## Problem

A model IGZO pixel transistor (n-channel, source grounded) has $W/L=$ 2, gate capacitance per area $C_i=$ 20 nF/cm² and overdrive $U=V_G-V_T=$ 10 V. These values and the drain voltages count as exact. The currents below were made for this exercise and rounded to 0.01 µA.

| $V_D$ (V) | $I_D$ (µA) | Symbol |
|---|---|---|
| 5 | 13.83 | $I_h$ |
| 12 | 17.35 | $I_s$ |

At local channel potential $V$ the mobility is $\mu=K(U-V)^g$, with $g>-2$. Find $g$ and $K$, and the largest errors that rounding can cause.

## Solution

**1. Current law.** Assume the gradual-channel approximation, pure drift, and contacts without voltage drop. The sheet charge has magnitude $C_i(U-V)$, so the current into the drain is

$$I_D=W\,C_iK(U-V)^{g+1}\frac{dV}{dx}.$$

Since $I_D$ is the same at every $x$, integration from source to drain gives, for $0\le V_D\le U$,

$$I_D=\frac WL\,\frac{KC_i}{g+2}\left[U^{g+2}-(U-V_D)^{g+2}\right].$$

For $V_D>U$ the channel is taken as pinched off at unchanged length $L$. The second term is then zero and the current stays constant.

**2. Exponent.** The first reading is at $V_D=U/2$, the second in saturation. Their ratio is free of $K$:

$$r=\frac{I_h}{I_s}=1-2^{-(g+2)}\quad\Rightarrow\quad g=\frac{\ln[I_s/(I_s-I_h)]}{\ln 2}-2 .$$

The data give $g=$ 0.301.

Step 2, the exponent from the ratio of the two readings, is illustrated by plotting the current law against $V_D$ for $g=0$, the fitted $g$ and $g=1$, at fixed $U=$ 10 V and with $K$ chosen for each curve so that the saturation current equals $I_s$. All three curves then pass through the saturation reading, but only the one with the fitted $g$ also passes through the reading at $V_D=U/2$. A larger $g$ gives a higher current there.

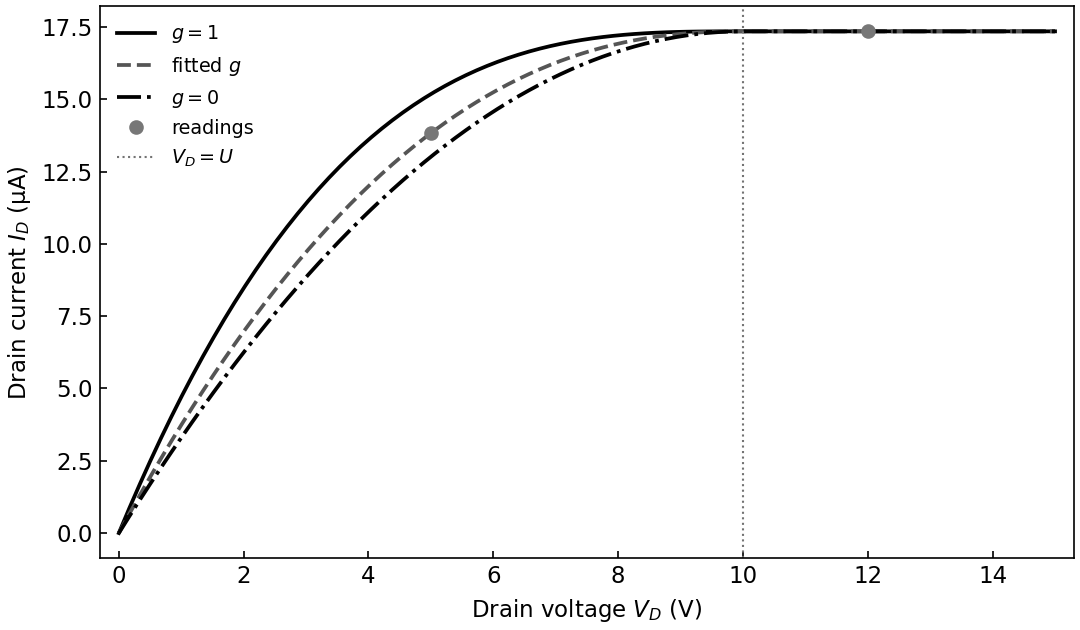

**3. Prefactor.** Let $V_0=1$ V and $\mu_1=KV_0^{\,g}$, the mobility at $U-V=V_0$. The number for $\mu_1$ in cm²/(V s) is also that for $K$ in cm² V$^{-1-g}$ s$^{-1}$. The saturation current gives the mobility at the source,

$$\mu_s=KU^g=\frac{(g+2)\,I_s}{(W/L)\,C_iU^2},\qquad \mu_1=\mu_s\left(\frac{U}{V_0}\right)^{-g}.$$

Hence $\mu_s=$ 9.98 cm²/(V s) and $\mu_1=$ 4.99 cm²/(V s).

**4. Errors.** Write $\varepsilon_h=\delta I_h/I_h$ and $\varepsilon_s=\delta I_s/I_s$. To first order, differentiation gives

$$\delta g=A(\varepsilon_h-\varepsilon_s),\qquad A=\frac{r}{(1-r)\ln2},$$

$$\frac{\delta\mu_s}{\mu_s}=\varepsilon_s+\frac{\delta g}{g+2},\qquad
\frac{\delta\mu_1}{\mu_1}=B\varepsilon_h+(1-B)\varepsilon_s,$$

$$B=A\left[\frac1{g+2}-\ln\frac U{V_0}\right].$$

Here $A=$ 5.67 and $B=$ −10.6. Each current can be off by up to 0.005 µA. Adding the magnitudes of the two contributions gives the largest first-order errors:

| Quantity | Result | Largest rounding error |
|---|---|---|
| $g$ | 0.301 | ± 0.004 |
| $\mu_s$ in cm²/(V s) | 9.98 | ± 0.01 |
| $\mu_1$ in cm²/(V s) | 4.99 | ± 0.04 |

The relative error bound is 0.13 % for $\mu_s$ and 0.72 % for $\mu_1$. The latter is larger because $\mu_1$ is extrapolated from overdrive $U$ to $V_0$ with the uncertain exponent.

A common scale error, $\varepsilon_h=\varepsilon_s=\varepsilon$, leaves $g$ unchanged and changes both mobilities by the fraction $\varepsilon$.